# Melnikov threshold for homoclinic chaos in a driven Josephson junction

A current-biased junction with weak damping and a weak ac drive obeys

$$\ddot\varphi+\alpha\dot\varphi+\sin\varphi=i+i_1\cos\Omega t .$$

Here $\varphi$ is the phase difference, taken modulo $2\pi$, and $p=\dot\varphi$. The problems below derive the drive amplitude $i_1$ at which the stable and unstable manifolds of the saddle start to cross, and then evaluate it for a shunted junction with $\beta_c=4$.

**Conventions.** $e>0$ is the elementary charge. Dots are derivatives with respect to the dimensionless time $t$; laboratory time is $\tau$. We take $\alpha>0$, $i\ge 0$, $i_1\ge 0$ and $\Omega>0$. The imaginary unit is written $\mathrm j$, because $i$ is the dc bias.

## Problem 1: From the circuit to the equation

A junction with current–phase relation $I_c\sin\varphi$ is in parallel with a linear resistance $R$ and a capacitance $C$. The source supplies $I+I_1\cos\omega\tau$. Find $\alpha$, $i$, $i_1$ and $\Omega$.

**Solution.** The voltage is $V=(\hbar/2e)\,d\varphi/d\tau$. Current conservation gives

$$\frac{\hbar C}{2e}\frac{d^2\varphi}{d\tau^2}+\frac{\hbar}{2eR}\frac{d\varphi}{d\tau}+I_c\sin\varphi=I+I_1\cos\omega\tau .$$

Divide by $I_c$ and set $t=\omega_p\tau$ with

$$\omega_p=\sqrt{\frac{2eI_c}{\hbar C}} .$$

The coefficient of $\ddot\varphi$ becomes 1. The coefficient of $\dot\varphi$ is

$$\alpha=\frac{\hbar\omega_p}{2eRI_c}=\frac{1}{\omega_pRC}=\frac{1}{\sqrt{\beta_c}},\qquad \beta_c=\frac{2eI_cR^2C}{\hbar}.$$

The remaining parameters are $i=I/I_c$, $i_1=I_1/I_c$ and $\Omega=\omega/\omega_p$. Weak damping therefore means large $\beta_c$.

## Problem 2: The unperturbed separatrix

Set $\alpha=i=i_1=0$. Find the orbits that leave the saddle and return to it.

**Solution.** The energy

$$H=\tfrac12p^2+1-\cos\varphi$$

is conserved. The saddle is at $\varphi=\pi$, $p=0$, where $H=2$. Since $-\pi$ and $\pi$ are the same phase, an orbit running from $-\pi$ to $\pi$ returns to its starting point and is homoclinic.

On the level $H=2$,

$$p^2=2(1+\cos\varphi)=4\cos^2(\varphi/2).$$

Take the branch $p>0$ and start the clock at $\varphi=0$:

$$t=\int_0^{\varphi}\frac{d\varphi'}{2\cos(\varphi'/2)}=\operatorname{artanh}\!\left(\sin\frac{\varphi}{2}\right).$$

Hence $\sin(\varphi/2)=\tanh t$ and $\cos(\varphi/2)=\operatorname{sech}t$, so

$$\varphi_+(t)=2\arctan(\sinh t),\qquad p_+(t)=2\operatorname{sech}t .$$

The other branch is $\varphi_-=-\varphi_+$, $p_-=-p_+$. One passage along the upper branch advances the phase by $2\pi$. By the voltage relation of Problem 1 it produces a pulse of area $\int V\,d\tau=h/2e$.

## Problem 3: How far the manifolds separate

Let $\alpha$, $i$ and $i_1$ all be proportional to a small number $\varepsilon$, with $\Omega$ fixed. Find the first-order distance between the unstable and stable manifolds near the upper separatrix.

**Solution.** Use the extended phase space $(\varphi,p,t)$. At $\varepsilon=0$ the saddle is hyperbolic. For small $\varepsilon$ it therefore continues to a hyperbolic periodic orbit of period $2\pi/\Omega$, at a distance of order $\varepsilon$.

Cut the manifolds of this orbit with the plane $\varphi=0$ near $p=2$. They appear as two curves,

$$p=P^u(t_0),\qquad p=P^s(t_0),$$

where $t_0$ is the time of crossing. The unstable solution approaches the periodic orbit as $t\to-\infty$, the stable one as $t\to+\infty$.

Along any solution the equation of motion gives

$$\frac{dH}{dt}=p\left(i+i_1\cos\Omega t-\alpha p\right).$$

The right side already has a factor $\varepsilon$, so to first order we insert $p_+(t-t_0)$ for $p$.

We also need the starting value of $H$. Write a solution on a manifold as the separatrix plus a first-order displacement $(\delta\varphi,\delta p)$. The first-order change of $H$ is

$$\sin\varphi_+\,\delta\varphi+p_+\,\delta p .$$

The displacement stays bounded as the solution approaches the periodic orbit, while $\sin\varphi_+$ and $p_+$ tend to zero. The first-order change of $H$ thus vanishes at the far end of each manifold. Integrating from there to $t_0$,

$$H^u(t_0)-2=\int_{-\infty}^{t_0}\!\!(\cdots)\,dt,\qquad H^s(t_0)-2=-\int_{t_0}^{\infty}\!\!(\cdots)\,dt,$$

up to order $\varepsilon^2$, with the same integrand in both. Subtract and shift the integration variable by $t_0$. The result is the Melnikov function

$$M(t_0)=\int_{-\infty}^{\infty}p_+(t)\left[i+i_1\cos\Omega(t+t_0)-\alpha p_+(t)\right]dt .$$

On the plane $\varphi=0$ we have $H=p^2/2$, and both values of $p$ are near 2. Therefore

$$P^u(t_0)-P^s(t_0)=\tfrac12M(t_0)+O(\varepsilon^2).$$

A simple zero of $M$ makes the two curves cross at a nonzero angle, for sufficiently small $\varepsilon$. The flow passes through the plane with $\dot\varphi\approx2$, so the two manifolds themselves cross transversally. The solution through the crossing point lies on both manifolds and is homoclinic to the periodic orbit.

## Problem 4: The three integrals

Evaluate $M(t_0)$.

**Solution.** The damping and bias terms are elementary:

$$\int_{-\infty}^{\infty}p_+^2\,dt=4\int_{-\infty}^{\infty}\operatorname{sech}^2t\,dt=8,\qquad \int_{-\infty}^{\infty}p_+\,dt=2\pi .$$

The second integral is the phase advance found in Problem 2.

For the drive, expand

$$\cos\Omega(t+t_0)=\cos\Omega t\cos\Omega t_0-\sin\Omega t\sin\Omega t_0 .$$

The term with $\sin\Omega t$ is odd and integrates to zero against the even function $p_+$. What remains is

$$J=\int_{-\infty}^{\infty}\operatorname{sech}t\;e^{\mathrm j\Omega t}\,dt .$$

Close the contour with the line $\operatorname{Im}t=\pi$. There $\operatorname{sech}(t+\mathrm j\pi)=-\operatorname{sech}t$, so the return path contributes $e^{-\pi\Omega}J$. The short sides vanish as they move to infinity. The enclosed pole at $t=\mathrm j\pi/2$ has residue $e^{-\pi\Omega/2}/\mathrm j$, because $\sinh(\mathrm j\pi/2)=\mathrm j$. Thus

$$J\left(1+e^{-\pi\Omega}\right)=2\pi e^{-\pi\Omega/2},\qquad J=\pi\operatorname{sech}\frac{\pi\Omega}{2}.$$

Collecting the terms,

$$\boxed{M(t_0)=2\pi i-8\alpha+2\pi i_1\operatorname{sech}\!\left(\frac{\pi\Omega}{2}\right)\cos\Omega t_0}$$

The three terms are the work of the dc source, the loss in the shunt, and the work of the ac source during one phase slip. The last depends on when the slip occurs relative to the drive.

## Problem 5: The threshold

For which $i_1$ does $M$ have simple zeros? What changes on the branch $p<0$, and what follows for the dynamics?

**Solution.** For $i_1>0$, setting $M=0$ gives

$$\cos\Omega t_0=\frac{1}{i_1}\left(\frac{4\alpha}{\pi}-i\right)\cosh\frac{\pi\Omega}{2}.$$

If the right side has modulus below 1, there are two solutions per drive period. At each of them $\sin\Omega t_0\ne0$, so $M'(t_0)\neq0$ and the zeros are simple. If the modulus exceeds 1, $M$ keeps one sign and the curves $P^u$ and $P^s$ do not meet for sufficiently small $\varepsilon$. The threshold for the upper branch is

$$\boxed{i_1>\left|\frac{4\alpha}{\pi}-i\right|\cosh\frac{\pi\Omega}{2}}$$

On the lower branch $p_-=-2\operatorname{sech}t$. The loss term keeps its sign, while both source terms reverse:

$$M_-(t_0)=-2\pi i-8\alpha-2\pi i_1\operatorname{sech}\!\left(\frac{\pi\Omega}{2}\right)\cos\Omega t_0 .$$

Its condition is

$$i_1>\left(\frac{4\alpha}{\pi}+i\right)\cosh\frac{\pi\Omega}{2}.$$

For $i>0$ this is the higher of the two thresholds, so phase slips in the direction of the dc bias set the onset.

Now sample the motion once per drive period. The periodic orbit becomes a hyperbolic fixed point of the sampling map, and above threshold this point has a transverse homoclinic point. The Smale–Birkhoff theorem then states that some iterate of the map has an invariant set on which it acts as a shift on sequences of two symbols. This is the chaos meant by the threshold. The set is of saddle type, so the condition guarantees chaotic trajectories but does not establish a chaotic attractor.

## Problem 6: The next order in the damping

Switch off the ac drive. The formula then puts the homoclinic orbit at the bias $i_h=4\alpha/\pi$. Find the next term of $i_h(\alpha)$.

**Solution.** Without drive, the splitting on $\varphi=0$ is $\pi i-4\alpha$ plus higher orders. Its derivative with respect to $i$ is nonzero, so the implicit function theorem gives a smooth function $i_h(\alpha)$. Reversing $t$ and $\varphi$ together leaves $p$ unchanged and reverses the signs of $\alpha$ and $i$. Hence $i_h$ is odd:

$$i_h=\frac{4}{\pi}\alpha+c_3\alpha^3+O(\alpha^5).$$

**Fix the saddle.** The saddle lies at $\varphi=\pi-\arcsin i$. Set $\theta=\varphi+\arcsin i$, which keeps it at $\theta=\pm\pi$. The orbit $p(\theta)$ obeys

$$p\frac{dp}{d\theta}=-\alpha p-\sqrt{1-i^2}\,\sin\theta+i(1+\cos\theta),\qquad p(\pm\pi)=0 .$$

Integrating over the full interval gives the energy balance

$$2\pi i_h=\alpha\int_{-\pi}^{\pi}p\,d\theta .$$

**Expand.** Let $p=p_0+\alpha p_1+\alpha^2p_2+\dots$ with $p_0=2\cos(\theta/2)$. At first order,

$$\frac{d(p_0p_1)}{d\theta}=-p_0+\frac4\pi(1+\cos\theta).$$

Integration from $-\pi$ gives

$$p_1=-2\tan\frac\theta2+\frac4\pi\left[\frac{\theta}{2\cos(\theta/2)}+\sin\frac\theta2\right].$$

This function is odd. At second order, $\sqrt{1-i^2}$ contributes $-i^2/2=-8\alpha^2/\pi^2$, so

$$p_0p_2=-\frac{p_1^2}{2}-\int_{-\pi}^{\theta}p_1\,d\theta'-\frac{8}{\pi^2}(1+\cos\theta).$$

The energy balance at order $\alpha^3$ reads $c_3=\frac{1}{2\pi}\int_{-\pi}^{\pi}p_2\,d\theta$.

**Reduce to one integral.** Substitute $\theta=2\arctan(\sinh t)$, so that $d\theta=p_0\,dt$ and $p_0=2\operatorname{sech}t$. Integrate the nested term by parts; the boundary terms vanish because $\int_{-\pi}^{\theta}p_1\,d\theta'$ is zero at both ends and decays faster than $1/|t|$. With the even symmetry of the integrand,

$$c_3=\frac2\pi\int_0^\infty\left[t\,p_1\operatorname{sech}t-\frac{p_1^2}{4}-\frac{8}{\pi^2}\operatorname{sech}^2t\right]dt,$$

$$p_1(t)=2e^{-t}+\frac4\pi\left[\tanh t-2\arctan(e^{-t})\cosh t\right].$$

Numerical integration gives $c_3$ = −0.315. The negative sign means that this term lowers the homoclinic bias.

## Problem 7: A shunted niobium junction with $\beta_c=4$

Model a shunted Nb junction by the circuit of Problem 1, with an assumed critical current of 100 µA and an assumed capacitance of 1 pF. The shunt is chosen so that $\beta_c$ = 4. The dc bias is 30 µA.

1. Find the threshold ac current at 20, 40 and 60 GHz.
2. For an ac amplitude of 20 µA at 40 GHz, find the range of dc bias in which the manifolds cross.
3. Use Problem 6 to judge the first-order formula at this damping.

**Solution.** The plasma frequency is $\omega_p/2\pi$ = 87.7 GHz. The required shunt is

$$R=\sqrt{\frac{\beta_c\hbar}{2eI_cC}},$$

which equals 3.63 Ω. The damping is $\alpha$ = 0.500 and the reduced bias is $i$ = 0.300.

**1. Threshold current.** The first-order homoclinic bias is $4\alpha/\pi$ = 0.637. The boxed condition of Problem 5 gives:

| Drive frequency (GHz) | $\Omega$ | Threshold $i_1$ | Threshold $I_1$ (µA) |
|---|---|---|---|
| 20 | 0.228 | 0.358 | 35.8 |
| 40 | 0.456 | 0.427 | 42.7 |
| 60 | 0.684 | 0.550 | 55.0 |

The threshold rises with frequency through the factor $\cosh(\pi\Omega/2)$. Slips against the bias have a threshold larger by the factor $(4\alpha/\pi+i)/(4\alpha/\pi-i)$ = 2.78 at each frequency.

**2. Range of dc bias.** Solve the same condition for $i$ and multiply by $I_c$:

$$\left|I-\frac{4\alpha}{\pi}I_c\right|<I_1\operatorname{sech}\frac{\pi\Omega}{2}.$$

The range is centred at 63.7 µA and has a half-width of 15.8 µA. It extends from 47.9 to 79.4 µA.

The first-order thresholds for slips along the bias at 20, 40 and 60 GHz are compared as functions of the dc bias, with $\beta_c$ = 4, $I_c$ = 100 µA and $C$ = 1 pF held fixed. All three fall to zero at the same bias, 63.7 µA, and rise more steeply on either side of it at higher frequency. The horizontal line marks $I_1$ = 20 µA; the range just found is where it lies above the 40 GHz curve.

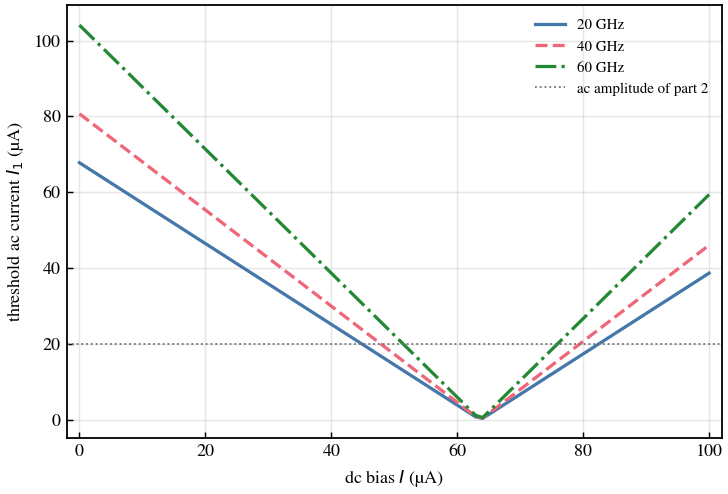

**3. The edge of validity.** The derivation assumed $\alpha\to0$, whereas here $\alpha$ = 0.500. The currents above are therefore values of the first-order formula for the model junction. Problem 6 supplies the next term at one point of the threshold line, its end at $i_1=0$:

| Homoclinic bias at $i_1=0$ | $i_h$ | Current (µA) |
|---|---|---|
| First order | 0.637 | 63.7 |
| Through third order | 0.597 | 59.7 |

The cubic term lowers this end point by 6.19 percent. The distance from the chosen dc bias to the end point shrinks by a larger fraction, 11.7 percent, because that distance is a difference of two comparable currents. These percentages describe the undriven end point. A correction to the thresholds in the first table would also need the higher-order terms that contain $i_1$ and $\Omega$.